# Occupation of independent sites with several charge or binding states

## 1. Premises and conventions

The derivation rests on three premises.

1. **Sites.** There are $M$ sites at fixed, distinguishable positions. Each holds $n=0,1,\dots,n_{\max}$ particles of one species, with $n_{\max}\ge1$. A site with $n$ particles has $g_n\ge1$ quantum states, all of energy $E_n$. Both $g_n$ and $E_n$ are constants. The interaction between particles on the same site is contained in $E_n$, so $E_n$ need not be proportional to $n$.
2. **Independence.** The energy of the collection is the sum of the site energies, and the state of one site places no restriction on the state of another.
3. **Equilibrium.** The sites exchange energy and particles with a reservoir at temperature $T>0$ and chemical potential $\mu$.

Write $k$ for the Boltzmann constant and $\beta=1/kT$. By the third premise, a microstate with total energy $E$ and total particle number $N$ has the grand canonical probability

$$\mathrm{Prob}=\frac{e^{-\beta(E-N\mu)}}{\Xi},\qquad \Xi=\sum_{\text{microstates}}e^{-\beta(E-N\mu)}. \tag{1}$$

Particle energies and $\mu$ are measured from the same zero, and derivatives with respect to $\mu$ are taken at fixed $T$. When the particles are electrons, $\mu$ is called the Fermi level and $n$ counts the electrons added to a stated reference state. Each added electron lowers the charge of the site by one elementary charge.

## 2. From many sites to one

A microstate is specified by giving, for each site $i$, its particle number $n_i$ and one of its $g_{n_i}$ states. By independence, $E=\sum_i E_{n_i}$ and $N=\sum_i n_i$.

> **Predict before reading on.** The exponent in (1) is a sum over sites. What does that do to $\Xi$? Should the result be divided by $M!$?

The exponential of a sum is a product of exponentials. Summing over the $g_{n_i}$ states of equal energy gives a factor $g_{n_i}$ for each site. Define the weight of occupation $n$ and the single-site sum by

$$w_n=g_n\,e^{-\beta(E_n-n\mu)},\qquad \xi=\sum_{n=0}^{n_{\max}}w_n. \tag{2}$$

The reservoir leaves $N$ free, so each $n_i$ runs over its whole range whatever the others are. The multiple sum therefore separates:

$$\Xi=\sum_{n_1}\cdots\sum_{n_M}w_{n_1}\cdots w_{n_M}=\Big(\sum_{n_1}w_{n_1}\Big)\cdots\Big(\sum_{n_M}w_{n_M}\Big)=\xi^M. \tag{3}$$

There is no division by $M!$. A particle on the first site and a particle on the second site are different microstates, because the sites are distinguishable. The particles were never labelled, so nothing has been counted twice. For sites of different kinds, the same separation gives the product of their individual sums $\xi$.

To check the counting, take $n_{\max}=1$. There are $\binom{M}{N}$ ways to choose $N$ occupied sites, and the binomial theorem gives

$$\Xi=\sum_{N=0}^{M}\binom{M}{N}w_0^{M-N}w_1^{N}=(w_0+w_1)^M,$$

in agreement with (3).

Now fix the occupation of one site at $n$ and sum (1) over the states of all the others. The fixed site contributes $w_n$ and the others contribute $\xi^{M-1}$. The probability of occupation $n$ is thus

$$p_n=\frac{w_n\,\xi^{M-1}}{\xi^M}=\frac{w_n}{\xi}. \tag{4}$$

Fixing two sites in the same way gives the joint probability $p_np_{n'}$, so different sites are statistically independent. A factor common to all the weights cancels from (4). We may therefore add a constant to all $E_n$, or count $n$ from another reference state, without changing the probability of any state. From here on we choose $E_0=0$.

## 3. Mean occupation and fluctuations

> **Predict.** Which operation on $\xi$ brings down a factor $n$ in each term? Can the mean occupation fall when $\mu$ rises?

Differentiating (2) gives $\partial w_n/\partial\mu=\beta n w_n$. Hence

$$\langle n\rangle=\sum_n np_n=\frac{kT}{\xi}\frac{\partial\xi}{\partial\mu}=kT\,\frac{\partial\ln\xi}{\partial\mu}. \tag{5}$$

Applying the quotient rule to (4) gives $\partial p_n/\partial\mu=\beta(n-\langle n\rangle)p_n$. Multiply by $n$ and sum:

$$kT\,\frac{\partial\langle n\rangle}{\partial\mu}=\langle n^2\rangle-\langle n\rangle^2\equiv\sigma^2. \tag{6}$$

The variance $\sigma^2$ is positive, because at least two values of $n$ have nonzero probability. The mean occupation therefore rises strictly with $\mu$, whatever the energies $E_n$. It runs from $0$ as $\mu\to-\infty$, where $w_0$ dominates $\xi$, to $n_{\max}$ as $\mu\to+\infty$, where the last weight dominates.

Means add, and so do the variances of independent variables. The whole collection has $\langle N\rangle=M\langle n\rangle$ and variance $M\sigma^2$. Its relative fluctuation is $\sigma/(\langle n\rangle\sqrt M)$, which falls as $M^{-1/2}$ at fixed $T$ and $\mu$.

## 4. Where the occupation changes

Let $\varepsilon_n=E_n-E_{n-1}$ be the energy needed to add the $n$th particle.

> **Predict.** Are the occupations $n-1$ and $n$ equally probable at $\mu=\varepsilon_n$?

They are if their degeneracies are equal. In general, dividing two neighbouring weights gives

$$\frac{p_n}{p_{n-1}}=\frac{g_n}{g_{n-1}}\,e^{\beta(\mu-\varepsilon_n)}=e^{\beta(\mu-\mu_n)},\qquad \mu_n=\varepsilon_n-kT\ln\frac{g_n}{g_{n-1}}. \tag{7}$$

We call $\mu_n$ the transition level. Above it, occupation $n$ is more probable than $n-1$, and below it the order is reversed. The level is the addition energy minus $T$ times the change of site entropy, $k\ln g_n-k\ln g_{n-1}$. The more degenerate of the two occupations thus gains territory on the $\mu$ axis as the temperature rises.

For a site with $n_{\max}=1$, combine (7) with $p_0+p_1=1$:

$$\langle n\rangle=p_1=\frac{1}{1+e^{\beta(\mu_1-\mu)}}=\frac{1}{1+(g_0/g_1)\,e^{\beta(\varepsilon_1-\mu)}}. \tag{8}$$

For $g_0=g_1$ this is the Fermi–Dirac function. For unequal degeneracies it is the same curve, moved along the $\mu$ axis from $\varepsilon_1$ to $\mu_1$. Since $n^2=n$ on such a site, its variance is $\sigma^2=p_1(1-p_1)$, which is largest at half filling.

## 5. Three kinds of two-state site

### Adsorption sites

Let each site on a surface bind at most one atom, in a single state with binding energy $\varepsilon_b>0$. Then $g_0=g_1=1$ and $\varepsilon_1=-\varepsilon_b$, with the zero of energy at a free atom at rest. Let the reservoir be a classical ideal gas of these atoms, of mass $m$ and without internal degeneracy, at pressure $P$ in a volume $V$.

> **Predict.** How does the fraction of occupied sites depend on $P$ at low pressure, and what happens at high pressure?

We need $\mu$ in terms of $P$. The canonical partition function of $N$ gas atoms is $(V/\lambda^3)^N/N!$, where $\lambda=h/\sqrt{2\pi mkT}$ is the thermal wavelength and $h$ is the Planck constant. Multiplying by $e^{\beta\mu N}$ and summing over $N$ gives $\Xi_{\rm gas}=\exp(e^{\beta\mu}V/\lambda^3)$. The relation $PV=kT\ln\Xi_{\rm gas}$ for a uniform fluid then yields

$$e^{\beta\mu}=\frac{P\lambda^3}{kT}. \tag{9}$$

Insert (9) into (8) and call the coverage $\theta=p_1$:

$$\theta=\frac{P}{P+P_0},\qquad P_0=\frac{kT}{\lambda^3}\,e^{-\beta\varepsilon_b}. \tag{10}$$

This is the **Langmuir isotherm**. The coverage approaches $P/P_0$ for $P\ll P_0$, equals $1/2$ at $P=P_0$, and tends to $1$ for $P\gg P_0$. Stronger binding lowers the pressure needed to fill half of the sites.

### Donors

Model a donor as one orbital that is either empty or holds one electron of either spin. Double occupation is excluded by premise. The empty donor is positively charged and has $g_0=1$. The occupied donor is neutral and has $g_1=2$. Write $\varepsilon_1=E_d$ for the donor level.

> **Predict.** What fraction of the donors is occupied when $\mu=E_d$?

At that Fermi level the three states of the site have equal weights, and two of them are occupied, so the fraction is $2/3$. For general $\mu$ the site sum is $\xi=1+2e^{\beta(\mu-E_d)}$, and (8) gives the **donor occupation**

$$f_d=\frac{1}{1+\tfrac12\,e^{\beta(E_d-\mu)}}. \tag{11}$$

Half filling occurs at $\mu_1=E_d-kT\ln2$, below the donor level.

### Acceptors

Model an acceptor as a shell of four equivalent one-electron states. The neutral acceptor has three of them filled, which is to say that it binds one hole. The negatively charged acceptor has all four filled. Configurations with two or more holes are excluded by premise. Take the neutral acceptor as the reference state $n=0$, and write $\varepsilon_1=E_a$ for the acceptor level.

> **Predict.** Does the exponential in the ionised fraction carry the factor $4$ or $1/4$?

The hole can sit in any of four states, so $g_0=4$. The full shell can be formed in one way, so $g_1=1$. Thus $\xi=4+e^{\beta(\mu-E_a)}$, and by (8) the ionised fraction is

$$f_a=\frac{1}{1+4\,e^{\beta(E_a-\mu)}}. \tag{12}$$

At $\mu=E_a$ one acceptor in five is ionised. Half ionisation occurs at $\mu_1=E_a+kT\ln4$, above the acceptor level. The shifts for donors and acceptors have opposite signs because the degenerate state is the one with more electrons on a donor and the one with fewer electrons on an acceptor.

## 6. Centres that hold two electrons

Now allow one orbital to hold zero, one or two electrons. By the Pauli principle the pair is a spin singlet, so $(g_0,g_1,g_2)=(1,2,1)$. Write $E_1=\varepsilon$ and $E_2=2\varepsilon+U$. This defines the correlation energy

$$U=E_2-2E_1+E_0=\varepsilon_2-\varepsilon_1,$$

the energy needed to turn two singly occupied centres into one empty and one doubly occupied centre. The site sum is

$$\xi=1+2e^{\beta(\mu-\varepsilon)}+e^{\beta(2\mu-2\varepsilon-U)}. \tag{13}$$

For $U\to+\infty$ at fixed $\varepsilon$ and $\mu$, the last term vanishes and we recover the donor (11). For $U=0$ the sum is $(1+e^{\beta(\mu-\varepsilon)})^2$, which by (3) describes two independent spin states.

### The sign of U

> **Predict.** Two electrons on one site repel each other. Can $U$ nevertheless be negative?

Let the electrons have a repulsion $U_0>0$, and let each exert a constant force $\phi$ on a local harmonic coordinate $Q$ with spring constant $\kappa$. With $n$ electrons present, completing the square in the potential energy of that coordinate gives

$$\tfrac12\kappa Q^2-n\phi Q=\tfrac12\kappa\Big(Q-\frac{n\phi}{\kappa}\Big)^2-\frac{n^2\phi^2}{2\kappa}.$$

The oscillator is displaced, but its level spacing is the same for every $n$. Its vibrational sum is therefore a common factor of the weights and cancels from (4). What remains is a lowering of $E_n$ by $n^2\phi^2/2\kappa$. In the combination $E_2-2E_1+E_0$ the factor $n^2$ contributes $4-2=2$, so $U=U_0-\phi^2/\kappa$. This is negative when $\phi^2/\kappa>U_0$. We therefore allow either sign.

### The singly occupied window

Define the window as the range of $\mu$ in which $p_1$ exceeds both $p_0$ and $p_2$.

> **Predict.** Use (7) to find the two edges of the window. Does it close at $U=0$?

By (7), $p_1>p_0$ requires $\mu>\mu_1=\varepsilon-kT\ln2$, and $p_1>p_2$ requires $\mu<\mu_2=\varepsilon+U+kT\ln2$. Both conditions can be met when $\mu_2>\mu_1$, and the width is then

$$W=\mu_2-\mu_1=U+kT\ln\frac{g_1^2}{g_0g_2}=U+2kT\ln2. \tag{14}$$

For $U\gg kT$ the width is $U$ up to a relative correction $2kT\ln2/U$. At $U=0$ a window of width $2kT\ln2$ survives, held open by the spin entropy of the singly occupied state. The window is absent when $U\le-2kT\ln2$. For a given negative $U$, it is therefore absent at all temperatures up to $|U|/(2k\ln2)$. In the limit $T\to0$ the window has width $U$ for $U>0$ and does not exist for $U<0$.

### The whole occupation curve

The midpoint of $\mu_1$ and $\mu_2$ is $\varepsilon+U/2$. Measure $\mu$ from this point by introducing

$$x=\beta\Big(\mu-\varepsilon-\frac U2\Big),\qquad u=\frac{\beta U}{2}.$$

The three weights in (13) become $1$, $2e^{x+u}$ and $e^{2x}$, so that $\xi=2e^x(\cosh x+e^u)$. Equation (4) gives

$$p_0=\frac{e^{-x}}{2(\cosh x+e^u)},\qquad p_1=\frac{e^u}{\cosh x+e^u},\qquad p_2=\frac{e^{x}}{2(\cosh x+e^u)}. \tag{15}$$

Since $kT\,\partial/\partial\mu=\partial/\partial x$, equation (5) gives

$$\langle n\rangle=1+\frac{\sinh x}{\cosh x+e^u}. \tag{16}$$

> **Predict.** At $x=0$ the mean occupation is $1$ for every $U$. Does it follow that most centres hold one electron there?

It does not. The probability $p_1$ is largest at $x=0$, where $\cosh x$ is smallest. Its value there, and the variance obtained from (6) and (16), are

$$p_1^{\max}=\frac{1}{1+e^{-U/2kT}},\qquad \sigma^2\big|_{x=0}=\frac{1}{1+e^{U/2kT}}. \tag{17}$$

For $U\gg kT$, $p_1^{\max}$ tends to $1$ and the variance tends to $0$. By (6) the occupation curve then has a plateau at $\langle n\rangle=1$, between two separate steps at $\mu_1$ and $\mu_2$.

At $U=-2kT\ln2$, where the window closes, all three occupations have probability $1/3$ at the midpoint.

For $U<0$ and $|U|\gg kT$, $p_1^{\max}$ falls as $e^{-|U|/2kT}$. The mean of $1$ at the midpoint then comes from equal numbers of empty and doubly occupied centres. Letting $e^u\to0$ in (16) gives

$$\langle n\rangle\to1+\tanh x=\frac{2}{1+e^{2\beta(\varepsilon+U/2-\mu)}}.$$

This is a single step from $0$ to $2$ at $\mu=\varepsilon+U/2$. The factor $2$ in the exponent expresses that the electrons enter in pairs, and the slope at the midpoint is twice that for $U=0$.

Two separate steps merge into one as $U$ falls, as the figure shows by plotting the mean occupation (16) against $x$ at fixed temperature for $U=8kT$, $4kT$, $0$ and $-8kT$. For $U=8kT$ a plateau at $\langle n\rangle=1$ lies between the marked transition levels $\mu_1$ and $\mu_2$, at $x=\pm$4.69, whereas for $U=-8kT$ the occupation rises from $0$ to $2$ in a single steep step. All four curves pass through $\langle n\rangle=1$ at $x=0$, and by (6) their slopes there are the variances in (17).

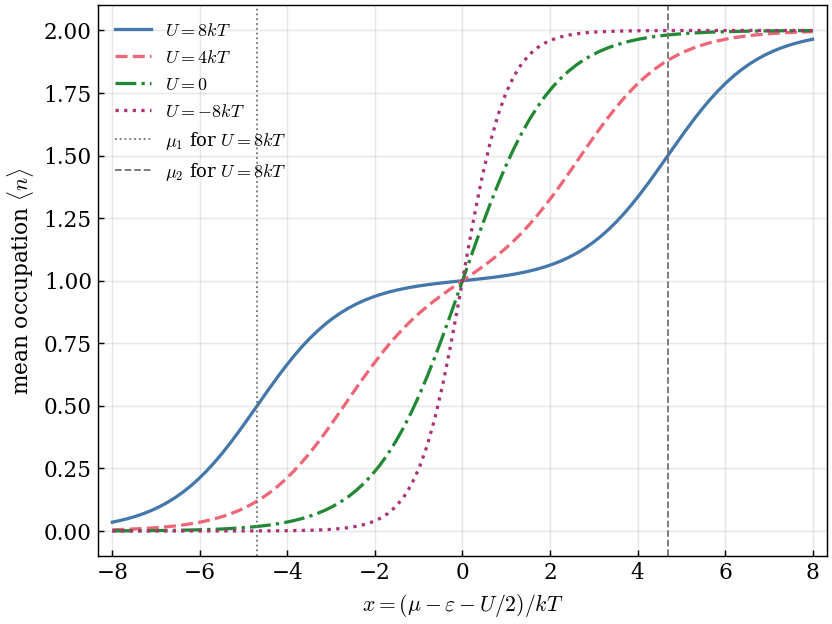

## 7. Fixing the Fermi level by charge neutrality

So far $\mu$ has been prescribed. In a doped crystal it is determined by charge neutrality. Consider a uniform semiconductor with a density $N_a$ of independent acceptors described by (12), and no other defects. Give it one parabolic valence band of noninteracting electrons, with upper edge $E_v$ and hole mass $m_h$. Define the ionisation energy $\Delta=E_a-E_v>0$.

Each band state of energy $E$ is itself a two-state site with $g_0=g_1=1$. By (8) it is empty with probability $1/(1+e^{\beta(\mu-E)})$. The density of states per unit volume of the parabolic band, including spin, is $(2m_h/\hbar^2)^{3/2}\sqrt{E_v-E}/2\pi^2$. Multiply these and integrate over the band, with $y=\beta(E_v-E)$ and $\eta=\beta(E_v-\mu)$. The hole density is

$$c_h=N_v\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt y\,dy}{1+e^{y-\eta}},\qquad N_v=2\Big(\frac{m_hkT}{2\pi\hbar^2}\Big)^{3/2}. \tag{18}$$

With $z=e^{\eta-y}$, the occupation factor in the integral is $z/(1+z)$, which lies between $z-z^2$ and $z$. Using $\int_0^\infty\sqrt y\,e^{-sy}dy=\sqrt\pi/(2s^{3/2})$ for $s=1$ and $s=2$, we obtain

$$N_ve^{\eta}\Big(1-\frac{e^\eta}{2^{3/2}}\Big)<c_h<N_ve^\eta. \tag{19}$$

We add two premises. First, $e^\eta\ll1$, so that we may set $c_h=N_ve^\eta$; by (19), the fraction by which the integral falls short of this value is less than $e^\eta/2^{3/2}$. Second, conduction electrons are left out of the charge balance. Neutrality then reads $c_h=N_af_a$.

> **Predict.** Eliminate $\mu$ between (12) and the hole density. What is the degree of the resulting equation for $f_a$? Will the exponential factor in $c_h$ at low temperature contain $\Delta$ or $\Delta/2$?

The exponential in (12) is $e^{\beta(E_a-\mu)}=e^{\beta\Delta}e^\eta=e^{\beta\Delta}c_h/N_v$. Therefore $f_a=1/(1+c_h/K)$, where $K=\tfrac14N_ve^{-\beta\Delta}$. Substituting $c_h=N_af_a$ gives a quadratic equation:

$$\frac{N_af_a^2}{1-f_a}=K,\qquad K=\frac{N_v}{4}\,e^{-\beta\Delta}. \tag{20}$$

The product of its two roots is $-K/N_a$, so one is negative and must be discarded. The positive root, and the Fermi level that follows from $c_h=N_ve^\eta$, are

$$f_a=\frac{2}{1+\sqrt{1+4N_a/K}},\qquad \mu-E_v=kT\ln\frac{N_v}{N_af_a}. \tag{21}$$

For $N_a\ll K$, expanding the square root gives $1-f_a\simeq N_a/K$, so the acceptors approach full ionisation. For $N_a\gg K$ it gives $f_a\simeq\sqrt{K/N_a}$, and hence

$$c_h\simeq\tfrac12\sqrt{N_aN_v}\;e^{-\Delta/2kT},\qquad \mu-E_v\simeq\frac\Delta2+\frac{kT}{2}\ln\frac{4N_v}{N_a}. \tag{22}$$

The exponent contains $\Delta/2$ because each ionisation creates both a hole and a charged acceptor, which makes the left side of (20) quadratic in $f_a$. As $T\to0$, the Fermi level tends to the point midway between the band edge and the acceptor level.

## 8. Numerical illustration: boron acceptors in silicon

Take boron acceptors in silicon with the fourfold degeneracy assumed in (12) and density $N_a$ = 10¹⁷ cm⁻³. Describe them by the model of Section 7, with an assumed ionisation energy $\Delta$ = 45 meV and an assumed hole mass of 0.8 free-electron masses, both independent of temperature. The results below are those of this model.

> **Predict.** At 300 K the thermal energy $kT$ is 25.9 meV, less than $\Delta$. Are most of the acceptors neutral or ionised?

Evaluate $N_v$ from (18), $K$ from (20), and then $f_a$ and $\mu$ from (21). The table gives the results at this temperature and after cooling to 50 K.

| Quantity | 300 K | 50 K |
|---|---|---|
| $N_v$ (cm⁻³) | 1.80 × 10¹⁹ | 1.22 × 10¹⁸ |
| $K$ (cm⁻³) | 7.87 × 10¹⁷ | 8.89 × 10¹² |
| Ionised fraction $f_a$ | 0.898 | 0.00939 |
| Hole density $c_h$ (cm⁻³) | 8.98 × 10¹⁶ | 9.39 × 10¹⁴ |
| $\mu-E_v$ (meV) | 137 | 30.9 |
| $\mu_1-E_v=\Delta+kT\ln4$ (meV) | 80.8 | 51.0 |

At 300 K most acceptors are ionised although $kT<\Delta$. By (21), the deciding ratio is $K/N_a$, and the factor $N_v/N_a$ = 180 outweighs both the Boltzmann factor and the degeneracy. Accordingly the Fermi level lies above the transition level $\mu_1$. At 50 K it lies below $\mu_1$ and most acceptors are neutral. There the limiting form $\sqrt{K/N_a}$ gives 0.00943, within one per cent of the tabulated fraction.

The two added premises can be checked against the solution. The bound $e^\eta/2^{3/2}$ from (19) is 0.18 % at 300 K and 0.027 % at 50 K. For the conduction electrons, take the compiled band gap of silicon, $E_g$ = 1.12 eV at 300 K (Wing 2021), and a parabolic conduction band with an assumed mass of 1 times the free-electron mass. The argument that gave the upper bound in (19) limits the electron density to $N_ce^{-\beta(E_v+E_g-\mu)}$, where $N_c$ is $N_v$ with this mass in place of $m_h$. At 300 K the bound is 770 cm⁻³, a fraction 8.6 × 10⁻¹⁵ of the hole density.

> **Predict.** At 300 K, is the neutral fraction four times as large as it would be with a degeneracy factor of $1$?

At a fixed Fermi level, (7) makes the ratio of neutral to ionised acceptors four times as large. Under neutrality, however, the Fermi level adjusts. A degeneracy factor of $1$ makes $K$ four times as large, and (21) then gives an ionised fraction $f_a'$ = 0.970. Dividing the two versions of (20) gives

$$\frac{1-f_a}{1-f_a'}=4\Big(\frac{f_a}{f_a'}\Big)^2,$$

which is less than $4$ because $f_a<f_a'$. The fourfold degeneracy raises the neutral fraction from 2.99 % to 10.2 %, a factor of 3.42.

> **Predict.** The sample is cooled until half of the acceptors are ionised. Where is the Fermi level then?

Setting $f_a=1/2$ in (20) gives $K=N_a/2$. Since $K$ rises strictly with $T$, this condition fixes one temperature, and solving it numerically gives 151 K. By (12), the Fermi level is then at the transition level $E_a+kT\ln4$. It lies 18.0 meV above the acceptor level and 63.0 meV above the valence band edge.